# Size consistency of the orbital-resolved (T+) correction

**On the energies to be shared.** Take a closed-shell Hartree–Fock reference with real canonical spin orbitals; $i,j,k,l$ label the correlated occupied ones and $a,b,c,d$ the virtual ones. Let every occupied orbital energy $\varepsilon$ lie below every virtual one, so that $D_{ij}^{ab}=\varepsilon_i+\varepsilon_j-\varepsilon_a-\varepsilon_b$ and the likewise formed $D_{ijk}^{abc}$ are negative. The MP2 energy of a pair and the (T) energy of a triple are

$$e_{ij}=\sum_{a<b}\frac{\langle ij\Vert ab\rangle^2}{D_{ij}^{ab}},\qquad \theta_{ijk}=\sum_{a<b<c}\frac{W_{ijk}^{abc}\,\bigl(W_{ijk}^{abc}+V_{ijk}^{abc}\bigr)}{D_{ijk}^{abc}},\tag{1}$$

$$W_{ijk}^{abc}=\hat P\Bigl[\sum_d t_{jk}^{ad}\langle di\Vert bc\rangle-\sum_l t_{il}^{bc}\langle la\Vert jk\rangle\Bigr],\qquad V_{ijk}^{abc}=\hat P\,t_i^a\langle jk\Vert bc\rangle .$$

Here $\langle pq\Vert rs\rangle$ is an antisymmetrised Coulomb integral, the $t$ are converged CCSD or CCSD-F12 amplitudes, and $\hat P=\hat P(i/jk)\hat P(a/bc)$ with $\hat P(i/jk)\,x_{ijk}=x_{ijk}-x_{jik}-x_{kji}$.

MP2-F12 adds a term $g_{ij}$ to each pair energy. With geminal amplitudes fixed by the cusp conditions, $g_{ij}$ consists of terms linear or quadratic in the singlet and triplet parts of $\hat Q_{12}\,\chi(r_{12})|ij\rangle$. The operator $\hat Q_{12}$ is the strong-orthogonality projector, and the correlation factor $\chi$ is taken to vanish as $r_{12}\to\infty$. No correction to the Hartree–Fock energy is counted in $g_{ij}$.

**On the factors one half and one third.** The quantities $e_{ij}$, $g_{ij}$ and $\theta_{ijk}$ are symmetric in their indices and vanish when two indices coincide. Orbital $i$ receives the MP2, MP2-F12 and (T) shares

$$m_i=\frac12\sum_j e_{ij},\qquad f_i=\frac12\sum_j\,(e_{ij}+g_{ij}),\qquad \tau_i=\frac13\sum_{j<k}\theta_{ijk}.\tag{2}$$

A sum over $i$ meets each pair twice and each triple three times. Hence $M=\sum_i m_i$, $F=\sum_i f_i$ and $T=\sum_i\tau_i$ are the MP2 correlation energy, the MP2-F12 correlation energy and the unscaled (T) correction. By (1), $m_i\le0$; we require $m_i<0$ for every $i$.

The (T+) correction scales each share by its own factor, and the (T\*) correction scales the total:

$$E^{+}=\sum_i q_i\tau_i,\quad q_i=\frac{f_i}{m_i};\qquad E^{*}=\bar q\,T,\quad \bar q=\frac FM.\tag{3}$$

Orbitals with the same $q_i$ can be merged by adding their shares, without changing $E^{+}$. This applies in particular to the two spin orbitals of one spatial orbital.

**On "reduces to (T\*)".** Define $r_i=\tau_i/m_i$ and $\bar r=T/M$. Multiplying out gives

$$\sum_{i<j}m_im_j(q_i-q_j)(r_i-r_j)=M\sum_i m_iq_ir_i-\sum_i m_iq_i\sum_j m_jr_j=ME^{+}-FT,$$

and therefore

$$E^{+}-E^{*}=\frac1M\sum_{i<j}m_im_j\,(q_i-q_j)(r_i-r_j).\tag{4}$$

Equal $q_i$ make the two corrections coincide. This condition is sufficient but not necessary, since equal $r_i$ do the same.

**On "separated fragments".** Let A and B be neutral closed-shell fragments in the limit of infinite separation. The premises are these:

1. The orbital and auxiliary basis sets are the unions of the fragments' sets, and $\chi$ and the choice of frozen core are the same in all calculations.
2. The reference is the antisymmetrised product of the fragment references, and each orbital lies on one fragment.
3. The amplitudes are the separable solution of the coupled-cluster equations: they vanish when their indices involve both fragments and otherwise have the isolated fragment's values.

An integral $\langle pq\Vert rs\rangle$ that involves both fragments then vanishes, because it contains either a zero overlap density or a Coulomb interaction across infinite distance. Thus $e_{ij}=0$ for $i$ on A and $j$ on B. For the same pair $\chi(r_{12})|ij\rangle$ vanishes, so $g_{ij}=0$. Pairs within one fragment keep their isolated values.

**On the triples that span both fragments.** In each product in $W$, the amplitude and the integral share the summed index, $d$ or $l$. A nonzero amplitude has all its indices on the fragment of that index, and so does a nonzero integral. Consequently $W$ vanishes unless all six external indices lie on one fragment.

The term $V$ has no shared index, and it can survive with $i,a$ on A and $j,k,b,c$ on B. In (1), however, it is multiplied by the $W$ with the same six indices, which is zero. Mixed triples therefore have $\theta_{ijk}=0$, and the others keep their isolated values.

For $i$ on A, the sums (2) now run over A alone. The three shares, and with them $q_i$, are those of isolated A. The same holds for B, so

$$E^{+}(\mathrm{AB})=\sum_{i\in\mathrm A}q_i\tau_i+\sum_{i\in\mathrm B}q_i\tau_i=E^{+}(\mathrm A)+E^{+}(\mathrm B).\tag{5}$$

**On why (T\*) does not follow suit.** The totals $M$, $F$ and $T$ are additive, but the combination $FT/M$ need not be. The algebra behind (4) holds for any units that carry three shares. With the two fragments as units it gives the defect

$$\Delta=E^{*}(\mathrm{AB})-E^{*}(\mathrm A)-E^{*}(\mathrm B)=-\frac{M_\mathrm AM_\mathrm B}{M_\mathrm A+M_\mathrm B}\,(\bar q_\mathrm A-\bar q_\mathrm B)(\bar r_\mathrm A-\bar r_\mathrm B).\tag{6}$$

It vanishes for identical fragments, so a test on a pair of identical molecules cannot expose it.

**On the premise that each orbital lies on one fragment.** If orbital 1 on A and orbital 2 on B have the same energy, their mixtures through an angle $\varphi$ are canonical too. Each share is the diagonal element of a matrix that is bilinear in these orbitals, and its elements between fragments vanish by the index argument above. Hence $m_1'=m_1\cos^2\varphi+m_2\sin^2\varphi$, and likewise for $f$ and $\tau$.

At $\varphi=\pi/4$ both mixtures carry the mean shares. Their joint contribution becomes $(f_1+f_2)(\tau_1+\tau_2)/(m_1+m_2)$, and $E^{+}$ changes by

$$-\frac{m_1m_2}{m_1+m_2}\,(q_1-q_2)(r_1-r_2).$$

This is zero for equivalent orbitals of identical fragments. For orbitals that differ in both $q$ and $r$ it is not, so premise 2 is needed in (5).

## The inverse problem

**On the model and the data.** Consider a model of the process gases CO₂ (fragment A) and H₂ (fragment B). The eight valence orbitals of the CO₂ model are assumed to form a σ class and a π class of four orbitals each, with one unknown factor per class, $q_\sigma$ and $q_\pi$. The single orbital of H₂ has the unknown factor $q_\mathrm B$. Symbols without a fragment label refer to CO₂, and class shares are sums over the class.

The following values were made for the exercise, so whatever is inferred from them belongs to the model. All energies are in millihartree, $\mathrm mE_\mathrm h$.

| System | Quantity | Value | Rounding step |
|---|---|---|---|
| CO₂ | MP2 share $m_\sigma$ | −212.6 | 0.1 |
| CO₂ | MP2 share $m_\pi$ | −287.9 | 0.1 |
| CO₂ | MP2-F12 total $F$ | −679.8 | 0.1 |
| CO₂ | (T) share $\tau_\sigma$ | −5.84 | 0.01 |
| CO₂ | (T) share $\tau_\pi$ | −13.47 | 0.01 |
| CO₂ | (T+) total $E^{+}$ | −26.01 | 0.01 |
| H₂ | MP2 total $M_\mathrm B$ | −27.3 | 0.1 |
| separated pair | (T\*) total $S=E^{*}(\mathrm{AB})$ | −26.12 | 0.01 |

Sought are the three factors, their uncertainties, and the (T+) correction of the separated pair.

**On recovering two factors from two totals.** The definitions (3) give two linear equations,

$$m_\sigma q_\sigma+m_\pi q_\pi=F,\qquad \tau_\sigma q_\sigma+\tau_\pi q_\pi=E^{+},\tag{7}$$

with determinant $K=m_\sigma\tau_\pi-m_\pi\tau_\sigma=m_\sigma m_\pi(r_\pi-r_\sigma)$. For $K\ne0$,

$$q_\sigma=\frac{\tau_\pi F-m_\pi E^{+}}{K},\qquad q_\pi=\frac{m_\sigma E^{+}-\tau_\sigma F}{K},\qquad q_\sigma-q_\pi=\frac{M\,(E^{*}-E^{+})}{K}.\tag{8}$$

The difference of the factors is thus read from the difference of the two triples corrections. If $r_\sigma=r_\pi$, the second equation in (7) is a multiple of the first, and the data fix the weighted mean $\bar q$ but leave the difference open.

The table gives $r_\sigma=$ 0.02747, $r_\pi=$ 0.04679 and $K=$ 1182 $(\mathrm mE_\mathrm h)^2$. The sums are $M=$ -500.5 and $T=$ -19.31 $\mathrm mE_\mathrm h$, so that $E^{*}=$ -26.228 $\mathrm mE_\mathrm h$. From (8), $q_\sigma=$ 1.4112 and $q_\pi=$ 1.3191.

**On how rounding carries through.** Treat the errors of the eight entries as independent and uniform over one rounding step $h$. Each then has variance $\int_{-h/2}^{h/2}x^2\,dx/h=h^2/12$. Write $h_1$ for the step of the MP2 and MP2-F12 entries and $h_2$ for that of the triples entries. All standard deviations below are propagated to first order.

The coefficients in (7) are data too, so they must be varied along with the right-hand sides:

$$m_\sigma\,\delta q_\sigma+m_\pi\,\delta q_\pi=u\equiv\delta F-q_\sigma\,\delta m_\sigma-q_\pi\,\delta m_\pi,$$

$$\tau_\sigma\,\delta q_\sigma+\tau_\pi\,\delta q_\pi=v\equiv\delta E^{+}-q_\sigma\,\delta\tau_\sigma-q_\pi\,\delta\tau_\pi.$$

The combinations $u$ and $v$ contain different entries and are therefore independent, with variances

$$s_u^2=\frac{h_1^2}{12}\,(1+q_\sigma^2+q_\pi^2),\qquad s_v^2=\frac{h_2^2}{12}\,(1+q_\sigma^2+q_\pi^2).$$

Solving as in (8) gives $\delta q_\sigma=(\tau_\pi u-m_\pi v)/K$ and $\delta q_\pi=(m_\sigma v-\tau_\sigma u)/K$. It follows that

$$s_\sigma^2=\frac{\tau_\pi^2s_u^2+m_\pi^2s_v^2}{K^2},\qquad s_\pi^2=\frac{\tau_\sigma^2s_u^2+m_\sigma^2s_v^2}{K^2},\qquad \operatorname{cov}(q_\sigma,q_\pi)=-\frac{\tau_\sigma\tau_\pi s_u^2+m_\sigma m_\pi s_v^2}{K^2}.$$

The standard deviations are $s_\sigma=$ 0.0017 and $s_\pi=$ 0.0012, and the correlation coefficient is -0.986.

**On the difference and the mean.** The negative covariance enlarges the error of the difference. From $\delta(q_\sigma-q_\pi)=(Tu-Mv)/K$,

$$s_{\sigma-\pi}=\frac{\sqrt{T^2s_u^2+M^2s_v^2}}{m_\sigma m_\pi\,|r_\pi-r_\sigma|},\tag{9}$$

which diverges as $r_\pi\to r_\sigma$. Here $q_\sigma-q_\pi=$ 0.0921 ± 0.0028, and the triples entries supply 87 percent of the variance.

The mean does not involve $K$. From $\delta\bar q=(\delta F-\bar q\,\delta M)/M$, with two rounded entries in $M$, its variance is $h_1^2(1+2\bar q^2)/(12M^2)$. Thus $\bar q=$ 1.35824 ± 0.00012, an uncertainty smaller than that of the difference by a factor of 23.

**On whether rounding could imitate unequal factors.** This can be decided without linearising. All tabulated energies are negative, so any unrounded values compatible with the table obey

$$TF-ME^{+}\ge(|T|-h_2)\bigl(|F|-\tfrac12h_1\bigr)-(|M|+h_1)\bigl(|E^{+}|+\tfrac12h_2\bigr),$$

$$K\ge\bigl(|m_\sigma|-\tfrac12h_1\bigr)\bigl(|\tau_\pi|-\tfrac12h_2\bigr)-\bigl(|m_\pi|+\tfrac12h_1\bigr)\bigl(|\tau_\sigma|+\tfrac12h_2\bigr),$$

with the rounded values on the right. The bounds are 96 and 1179 $(\mathrm mE_\mathrm h)^2$, both positive. By (8), $q_\sigma>q_\pi$ throughout the rounding intervals. By (4), the first bound excludes a single factor for all valence orbitals even if the two-class assumption is dropped.

**On a partner without triples.** Two electrons form no triple $i<j<k$, so $T_\mathrm B=E^{+}(\mathrm B)=E^{*}(\mathrm B)=0$. The partner nevertheless enters the common factor of the pair, because $S=q_\mathrm{AB}T$ with $q_\mathrm{AB}=(F+q_\mathrm BM_\mathrm B)/(M+M_\mathrm B)$. Inverting,

$$q_\mathrm B=\frac{q_\mathrm{AB}\,(M+M_\mathrm B)-F}{M_\mathrm B},\qquad q_\mathrm{AB}=\frac ST.\tag{10}$$

Variation of (10) gives

$$M_\mathrm B\,\delta q_\mathrm B=(q_\mathrm{AB}-q_\mathrm B)\,\delta M_\mathrm B+q_\mathrm{AB}\,\delta M-\delta F+\frac{M+M_\mathrm B}{T}\,(\delta S-q_\mathrm{AB}\,\delta T).$$

Since $M$ and $T$ each contain two rounded entries,

$$M_\mathrm B^2s_\mathrm B^2=\frac{h_1^2}{12}\Bigl[(q_\mathrm{AB}-q_\mathrm B)^2+2q_\mathrm{AB}^2+1\Bigr]+\frac{h_2^2}{12}\Bigl(\frac{M+M_\mathrm B}{T}\Bigr)^2\bigl(1+2q_\mathrm{AB}^2\bigr).$$

The result is $q_\mathrm B=$ 1.250 ± 0.007.

**On what the two corrections assign to the pair.** The (T\*) defect is $\Delta=S-FT/M$. Its variation is $\delta S-\bar q\,\delta T-\bar r\,(\delta F-\bar q\,\delta M)$, so its variance is $(1+2\bar q^2)(h_2^2+\bar r^2h_1^2)/12$. The data give $\Delta=$ 0.108 ± 0.007 $\mathrm mE_\mathrm h$, a contribution to the interaction energy that remains at infinite separation. Its positive sign corresponds in (6) to $\bar q>q_\mathrm B$, $\bar r>\bar r_\mathrm B=0$ and negative MP2 energies: the partner lowers the factor applied to the triples of CO₂.

In (T+), the factor $q_\mathrm B$ multiplies the partner's own triples share, which is zero. Equation (5) therefore gives $E^{+}(\mathrm{AB})=E^{+}(\mathrm A)=$ −26.01 $\mathrm mE_\mathrm h$ for any value of $q_\mathrm B$, and the (T+) contribution to the interaction energy of the separated pair is zero.

The partner's factor $q_\mathrm B$ is varied in the figure, with the CO₂ entries and $M_\mathrm B=$ −27.3 $\mathrm mE_\mathrm h$ held fixed, to show what each correction contributes to the interaction energy at infinite separation. The (T+) contribution is zero throughout, whereas the (T\*) defect (6) is a straight line that crosses zero only where $q_\mathrm B$ equals the mean factor of CO₂, $\bar q=$ 1.358. The inferred $q_\mathrm B=$ 1.250 lies below this value, on the side where the defect is positive and acts as a spurious repulsion.

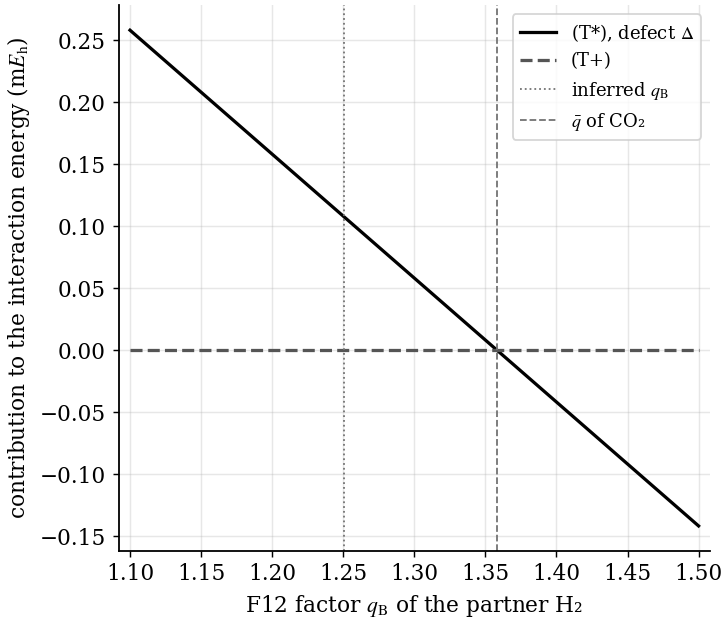

